# Borel law for branching cross-talk clusters

A silicon photomultiplier is an array of Geiger-mode avalanche diodes, called cells, whose charges are summed on one output. In the model treated here, light emitted by an avalanche can start avalanches in other cells, and these can start further ones. Through this optical cross-talk, one initial event gives a cluster of $k$ avalanches. We derive the probability of each $k$, the mean and variance of $k$, the excess noise factor and the amplitude spectrum of the dark counts.

## 1. Premises and conventions

An avalanche is *primary* if it is started by a signal photon or a dark carrier, and not by another avalanche. The avalanches that a given avalanche starts directly are its *offspring*. A *cluster* consists of one primary and all its descendants. The cluster size $k$ includes the primary, so $k\ge 1$. Its probability is written $P_k$, and angle brackets denote averages.

**Premise 1: Poisson offspring.** An avalanche has $j$ offspring with probability

$$
p_j=e^{-L}\,\frac{L^j}{j!},\qquad j=0,1,2,\dots \tag{1}
$$

**Premise 2: independence.** The offspring numbers of different avalanches are mutually independent, within one cluster and between clusters.

**Premise 3: unlimited array.** Each offspring occupies a fully charged cell that has not fired before, and the supply of such cells within reach of an avalanche is not used up. The law (1), with the same $L$, thus applies to the primary and to every descendant, whatever its position and whatever happened before it.

**Premise 4: subcritical branching.** The mean offspring number satisfies $0<L<1$.

The parameter $L$ is a mean number and is distinct from the *cross-talk probability*, which we define as the probability that an avalanche has at least one offspring:

$$
p_{\mathrm{ct}}=1-p_0=1-e^{-L}. \tag{2}
$$

The generating function of a random whole number is the average of $w$ raised to that number. For the offspring number, the exponential series gives

$$
\phi(w)=\sum_{j=0}^{\infty}p_jw^j=e^{-L}\sum_{j=0}^{\infty}\frac{(Lw)^j}{j!}=e^{L(w-1)}. \tag{3}
$$

Premises 1 and 3 fit together in the following way. Let an avalanche reach $M$ cells and fire each of them independently with probability $L/M$. One cell has the generating function $1-L/M+Lw/M$. Generating functions of independent contributions multiply, so the $M$ cells together have $[1+L(w-1)/M]^M$. This tends to (3) as $M\to\infty$ at fixed $L$. The word "unlimited" therefore refers to the number of cells that one avalanche can reach.

## 2. The cluster is finite

The $P_k$ add up to one if an infinite cluster has probability zero, which we show first. Sort the avalanches into generations. Generation 0 is the primary, and generation $g+1$ consists of the offspring of generation $g$. Let $Z_g$ be the number of avalanches in generation $g$, so that $Z_0=1$.

Each member of a generation has $L$ offspring on average. For given $Z_g$ the mean of $Z_{g+1}$ is therefore $LZ_g$. Averaging over $Z_g$ and repeating the step gives

$$
\langle Z_{g+1}\rangle=L\langle Z_g\rangle,\qquad \langle Z_g\rangle=L^g. \tag{4}
$$

Since $Z_g$ is a non-negative whole number, the probability that $Z_g\ge1$ is at most $\langle Z_g\rangle=L^g$. Every generation is finite with probability one, so an infinite cluster requires $Z_g\ge 1$ for every $g$. Its probability is then at most $L^g$ for every $g$, and by premise 4 this bound tends to zero. Hence

$$
\sum_{k=1}^{\infty}P_k=1. \tag{5}
$$

The cluster size is $k=\sum_g Z_g$. All terms are non-negative, so the sum and the average may be interchanged, and the geometric series gives $\langle k\rangle=\sum_g L^g=1/(1-L)$. Section 6 recovers this value by a second route.

## 3. The equation for the generating function

Define the generating function of the cluster size,

$$
G(s)=\langle s^k\rangle=\sum_{k=1}^{\infty}P_ks^k .
$$

By (5), the series converges for $|s|\le1$, is analytic for $|s|<1$ and has $G(1)=1$. It has no constant term, so $G(0)=0$.

Suppose that the primary has $j$ offspring. Each of them heads a sub-cluster, made of itself and its own descendants. If the sizes of the sub-clusters are $k_1,\dots,k_j$, then

$$
k=1+k_1+\dots+k_j .
$$

By premise 3, each sub-cluster grows by the same rule as the whole cluster, so each $k_i$ has the generating function $G$. By premise 2, the $k_i$ are independent of one another and of $j$. The average of $s^k$ at fixed $j$ then factorises into $s\,G(s)^j$, where the single factor $s$ counts the primary. Weighting with $p_j$ and summing with (3) gives

$$
G(s)=s\sum_{j=0}^{\infty}p_j\,G(s)^j=s\,\phi\big(G(s)\big)=s\,e^{L[G(s)-1]}. \tag{6}
$$

This equation determines $G$ implicitly. The probabilities $P_k$ are the Taylor coefficients of its solution.

## 4. Extracting the probabilities

Write $[s^k]f(s)$ for the coefficient of $s^k$ in the Taylor series of $f$. We find the coefficients of $H(G(s))$ for any entire function $H$. The choice $H(w)=w$ gives the $P_k$, and a second choice is used in section 9.

**Step 1: invert $G$ near the origin.** Dividing (6) by $s$ and letting $s\to0$ gives $G'(0)=e^{-L}\neq0$. By the inverse function theorem for analytic functions, $w=G(s)$ is one-to-one on a small disc about $s=0$. A counter-clockwise circle $C$ about the origin inside this disc is mapped to a curve $C'$ that winds once counter-clockwise about $w=0$. On these curves (6) can be solved for $s$:

$$
\frac1s=\frac{\phi(w)}{w}.
$$

**Step 2: write the coefficient as an integral.** The derivative of $H(G(s))$ has the coefficient $k\,[s^k]H(G(s))$ at the power $s^{k-1}$. For $k\ge1$, Cauchy's coefficient formula and the chain rule give

$$
k\,[s^k]H\big(G(s)\big)=\frac{1}{2\pi i}\oint_C\frac{H'(G(s))\,G'(s)}{s^k}\,ds .
$$

**Step 3: change the variable.** Substitute $w=G(s)$, $dw=G'(s)\,ds$, and use step 1 for $s^{-k}$. The unknown function $G$ drops out:

$$
k\,[s^k]H\big(G(s)\big)=\frac{1}{2\pi i}\oint_{C'}\frac{H'(w)\,\phi(w)^k}{w^k}\,dw=[w^{k-1}]\,H'(w)\,\phi(w)^k. \tag{7}
$$

The last equality is Cauchy's formula again, applied to the entire function $H'\phi^k$. Equation (7) is the Lagrange inversion formula.

**Step 4: insert the Poisson form.** For $H(w)=w$ we have $H'=1$, and $\phi(w)^k=e^{-Lk}e^{Lkw}$. The exponential series supplies the coefficient:

$$
kP_k=e^{-Lk}\,[w^{k-1}]\,e^{Lkw}=e^{-Lk}\,\frac{(Lk)^{k-1}}{(k-1)!}.
$$

Division by $k$ gives the **Borel law**,

$$
\boxed{P_k=\frac{e^{-Lk}\,(Lk)^{k-1}}{k!},\qquad k=1,2,3,\dots} \tag{8}
$$

The first three values can be checked by listing the possible clusters.

- For $k=1$, the primary has no offspring. Thus $P_1=p_0=e^{-L}$.
- For $k=2$, the primary has one offspring, which has none. Thus $P_2=p_1p_0=Le^{-2L}$.
- For $k=3$, the cluster is either a chain, with probability $p_1^2p_0$, or a primary with two offspring that have none, with probability $p_2p_0^2$. Thus $P_3=(1+\tfrac12)L^2e^{-3L}=\tfrac32L^2e^{-3L}$.

All three agree with (8).

## 5. The tail of the distribution

From (8), the ratio of successive probabilities is

$$
\frac{P_{k+1}}{P_k}=Le^{-L}\,\frac{(k+1)^k}{(k+1)\,k^{k-1}}=Le^{-L}\left(1+\frac1k\right)^{k-1}. \tag{9}
$$

The last factor is the product of $(1+1/k)^k$, which increases towards $e$, and $k/(k+1)$, which increases towards 1. The ratio therefore rises from $Le^{-L}$ at $k=1$ towards the limit

$$
\rho=Le^{1-L}.
$$

The function $\ln\rho=\ln L+1-L$ vanishes at $L=1$ and has the positive derivative $1/L-1$ for $0<L<1$. Hence $\rho<1$ under premise 4. Inserting Stirling's formula $k!\sim\sqrt{2\pi k}\,(k/e)^k$ into (8) gives the form of the tail,

$$
P_k\sim\frac{\rho^{\,k}}{L\sqrt{2\pi}\;k^{3/2}}\qquad(k\to\infty).
$$

Three consequences follow from (9).

- By the ratio test, the series for $G$ has the radius of convergence $1/\rho>1$. It may be differentiated term by term at $s=1$, and all moments of $k$ are finite.
- Since every ratio is below $\rho$, a geometric series bounds the probability beyond any size $K$: $\sum_{k>K}P_k<P_K\,\rho/(1-\rho)$.
- The distribution is not geometric. Continuing the first ratio would predict $P_1(P_2/P_1)^{k-1}=L^{k-1}e^{-Lk}$, whereas (8) is larger than this by the factor $k^{k-1}/k!$, which exceeds one for $k\ge3$.

## 6. Mean and variance

Introduce the operator $D=s\,d/ds$. It multiplies $s^k$ by $k$, so $DG$ and $D^2G$ at $s=1$ are $\langle k\rangle$ and $\langle k^2\rangle$. For $0<s\le1$ we have $0<G\le1$, so we may take the logarithm of (6):

$$
\ln G=\ln s+L(G-1).
$$

Applying $D$ gives $DG/G=1+L\,DG$. Since $1-LG>0$ on this interval, we can solve for $DG$:

$$
DG=\frac{G}{1-LG}.
$$

The derivative of the right side with respect to $G$ is $1/(1-LG)^2$. A second application of $D$ therefore gives, by the chain rule,

$$
D^2G=\frac{DG}{(1-LG)^2}=\frac{G}{(1-LG)^3}.
$$

Setting $s=1$ and $G(1)=1$ yields

$$
\langle k\rangle=\frac{1}{1-L},\qquad \langle k^2\rangle=\frac{1}{(1-L)^3}. \tag{10}
$$

The mean agrees with the sum over generations in section 2. The variance is

$$
\operatorname{Var}k=\frac{1}{(1-L)^3}-\frac{1}{(1-L)^2}=\frac{L}{(1-L)^3}. \tag{11}
$$

## 7. Excess noise factor

Let a measurement contain a Poisson number $n$ of primaries with mean $\mu>0$, independent of the cluster sizes. The output counts $N=k_1+\dots+k_n$ avalanches, where the $k_i$ now denote the sizes of the $n$ independent clusters. We define the excess noise factor $F$ as the relative variance of the output divided by that of the primaries:

$$
F=\frac{\operatorname{Var}N/\langle N\rangle^2}{\operatorname{Var}n/\langle n\rangle^2}.
$$

With this convention $F$ is a ratio of variances, and it describes the fluctuation of the avalanche count.

At fixed $n$, the count $N$ has mean $n\langle k\rangle$ and variance $n\operatorname{Var}k$. By the law of total variance, $\operatorname{Var}N$ is the average of this conditional variance plus the variance of the conditional mean. With $\langle n\rangle=\operatorname{Var}n=\mu$,

$$
\langle N\rangle=\mu\langle k\rangle,\qquad \operatorname{Var}N=\mu\operatorname{Var}k+\mu\langle k\rangle^2=\mu\langle k^2\rangle .
$$

The relative variance of the primaries is $1/\mu$, so $\mu$ cancels from $F$. Inserting (10) gives

$$
\boxed{F=\frac{\langle k^2\rangle}{\langle k\rangle^2}=\frac{1}{1-L}} \tag{12}
$$

The signal-to-noise ratio of the count is then

$$
\frac{\langle N\rangle}{\sqrt{\operatorname{Var}N}}=\sqrt{\frac{\mu}{F}}=\sqrt{\mu(1-L)} .
$$

Cross-talk thus raises the mean signal by the factor $1/(1-L)$ and multiplies the signal-to-noise ratio by $\sqrt{1-L}$. Equations (8), (10) and (11) hold under premises 1 to 4, and (12) holds under the same premises with Poisson primaries.

## 8. The dark-count amplitude spectrum

Two further premises connect the cluster size to a recorded amplitude $x$, which we define as the collected charge in units of the mean charge of one avalanche.

**Premise 5: prompt clusters at random times.** Dark primaries form a stationary Poisson process of rate $r$, independent of the cluster sizes. All avalanches of a cluster occur at the time of the primary. The model contains no afterpulses and no delayed cross-talk.

**Premise 6: linear readout with Gaussian spread.** Each avalanche contributes an independent Gaussian amplitude of mean 1 and standard deviation $\sigma_g$. The readout adds an independent Gaussian term of mean zero and standard deviation $\sigma_e$.

In this section each cluster is recorded separately and gives one entry in the spectrum. Means and variances of independent Gaussian terms add, so a cluster of size $k$ has a Gaussian amplitude with mean $k$ and variance

$$
\sigma_k^2=\sigma_e^2+k\sigma_g^2 .
$$

Clusters of this size occur at the rate $rP_k$. The rate per unit amplitude is the sum over all sizes,

$$
S(x)=r\sum_{k=1}^{\infty}\frac{P_k}{\sqrt{2\pi}\,\sigma_k}\exp\left[-\frac{(x-k)^2}{2\sigma_k^2}\right]. \tag{13}
$$

The component centred on $x=k$ has the area $rP_k$, whatever its width. Integrating (13) term by term from a threshold $x$ upwards gives the rate of clusters above that threshold:

$$
R(x)=\frac r2\sum_{k=1}^{\infty}P_k\,\operatorname{erfc}\left(\frac{x-k}{\sqrt2\,\sigma_k}\right). \tag{14}
$$

In the limit of zero widths, $R(x)$ becomes a staircase with $R(1/2)=r$ and $R(3/2)=r(1-P_1)$. The ratio of these two rates is $p_{\mathrm{ct}}$ of (2). Solving for $L$ defines the estimate

$$
\hat L=-\ln\left[1-\frac{R(3/2)}{R(1/2)}\right], \tag{15}
$$

which equals $L$ in that limit. For finite widths, its value follows from (14).

## 9. Accidental coincidences in a gate

Now let each primary open a gate of length $\tau$. We take the gate to collect the full charge of that primary's cluster and of every later cluster that starts inside it, and no charge from earlier clusters. By premise 5, the number of additional primaries is Poisson with mean $\nu=r\tau$.

Each additional primary brings a factor $G(s)$ to the generating function. Summing over their number as in (6) gives $e^{\nu(G-1)}$, and the opening cluster supplies one more factor $G$. The total count in the gate therefore has the generating function $H(G(s))$ with

$$
H(w)=w\,e^{\nu(w-1)},\qquad H'(w)=(1+\nu w)\,e^{\nu(w-1)} .
$$

Let $Q_k$ be the probability of $k$ avalanches in the gate, and abbreviate $a=\nu+Lk$. For $k\ge2$, equation (7) gives

$$
kQ_k=e^{-a}\,[w^{k-1}]\,(1+\nu w)\,e^{aw}=e^{-a}\,\frac{a^{k-2}}{(k-1)!}\,\big[a+\nu(k-1)\big].
$$

The last bracket equals $k(L+\nu)$, so

$$
Q_k=\frac{(L+\nu)\,(\nu+Lk)^{k-2}}{(k-1)!}\;e^{-\nu-Lk}. \tag{16}
$$

For $k=1$, equation (7) gives $Q_1=e^{-(L+\nu)}$ directly, and (16) has the same value. At $\nu=0$, (16) reduces to the Borel law.

In the limit of zero widths, the estimate (15) applied to gated amplitudes returns

$$
\hat L_{\mathrm{gate}}=-\ln Q_1=L+r\tau . \tag{17}
$$

Subtracting $r\tau$ from the gated estimate thus recovers $L$.

## 10. Numerical illustration

Consider a model array with a pitch of 50 µm and a mean offspring number $L$ = 0.15. We assume the following parameters:

- a size of 60 × 60 cells;
- a primary dark rate of 50 kHz per mm² of array area;
- a readout noise $\sigma_e$ = 0.1 and a single-avalanche spread $\sigma_g$ = 0.05;
- a gate of length $\tau$ = 10 ns.

The pitch and the number of cells serve to fix the primary rate, while the clusters are taken to obey premises 1 to 6. The results below are those of this model.

The array has an area of 9 mm², so the primary rate is $r$ = 450 kHz, or 125 Hz per cell. The mean number of additional primaries in a gate is $\nu$ = 0.00450.

By (2), the cross-talk probability is 13.9 %. Equations (10) and (11) give a mean cluster size of 1.176 and a variance of 0.244. The excess noise factor (12) is $F$ = 1.176, so cross-talk multiplies the signal-to-noise ratio of a Poisson signal by 0.922.

The table lists the Borel probabilities (8), the peak widths and areas in the spectrum (13), the threshold rates (14) and the gated probabilities (16). The sums in (13) and (14) are taken to $k=30$. By the bound of section 5, the omitted probability is below 2.0 × 10⁻¹⁶.

| $k$ | $P_k$ | $\sigma_k$ | $rP_k$ (kHz) | $R(k-\tfrac12)$ (kHz) | $Q_k$ |
|---|---|---|---|---|---|
| 1 | 0.861 | 0.112 | 387 | 450 | 0.857 |
| 2 | 0.111 | 0.122 | 50.0 | 62.7 | 0.114 |
| 3 | 0.0215 | 0.132 | 9.68 | 12.7 | 0.0223 |
| 4 | 0.00494 | 0.141 | 2.22 | 2.99 | 0.00514 |
| 5 | 0.00125 | 0.150 | 0.560 | 0.770 | 0.00130 |
| 6 | 3.33 × 10⁻⁴ | 0.158 | 0.150 | 0.209 | 3.49 × 10⁻⁴ |

The ratio of successive peak areas rises from $P_2/P_1$ = 0.129 to $P_6/P_5$ = 0.268, on its way to the limit $\rho$ = 0.351. The sixth peak has 10.8 times the area that a geometric continuation of the first two peaks would give it.

Summing the Gaussian peaks with the Borel weights, as in (13), gives the spectrum $S(x)$, plotted on a logarithmic scale for $L$ = 0.15, $r$ = 450 kHz, $\sigma_e$ = 0.1 and $\sigma_g$ = 0.05. The second curve has the same peak widths, with $P_k$ replaced by the geometric continuation $L^{k-1}e^{-Lk}$ of section 5. The first two peaks coincide, and from the third onwards the Borel peaks are higher by the growing factor $k^{k-1}/k!$.

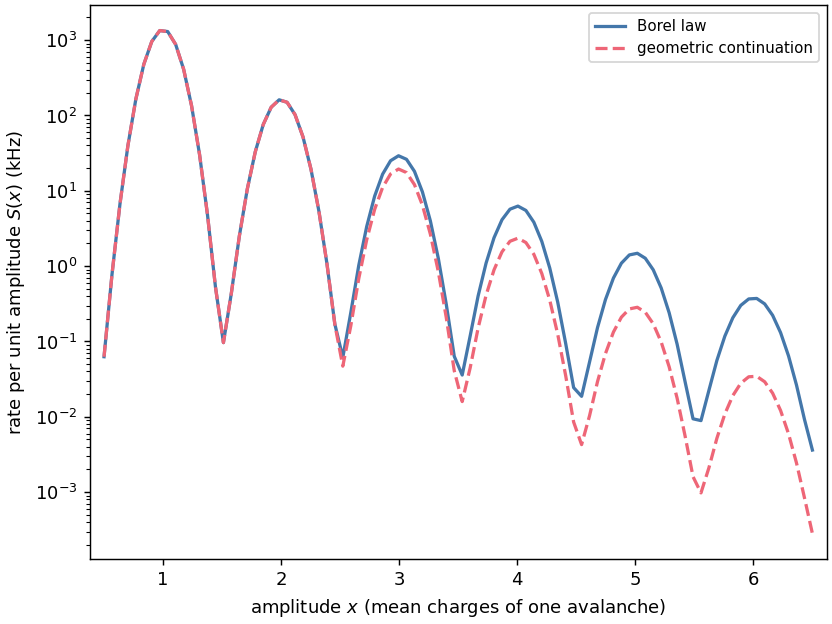

With the finite peak widths included, the estimate (15) for separately recorded clusters is $\hat L$ = 0.1500, which agrees with $L$ to better than one part in a thousand. The gated estimate (17) is 0.1545, which exceeds $L$ by 3 %.

Finally, require the rate of separately recorded dark clusters above threshold to be less than 1 kHz. The threshold $x=7/2$ passes 2.99 kHz and fails this requirement. Since $R(x)$ decreases with $x$, the lowest half-integer threshold that meets it is $x=9/2$, which passes 0.770 kHz.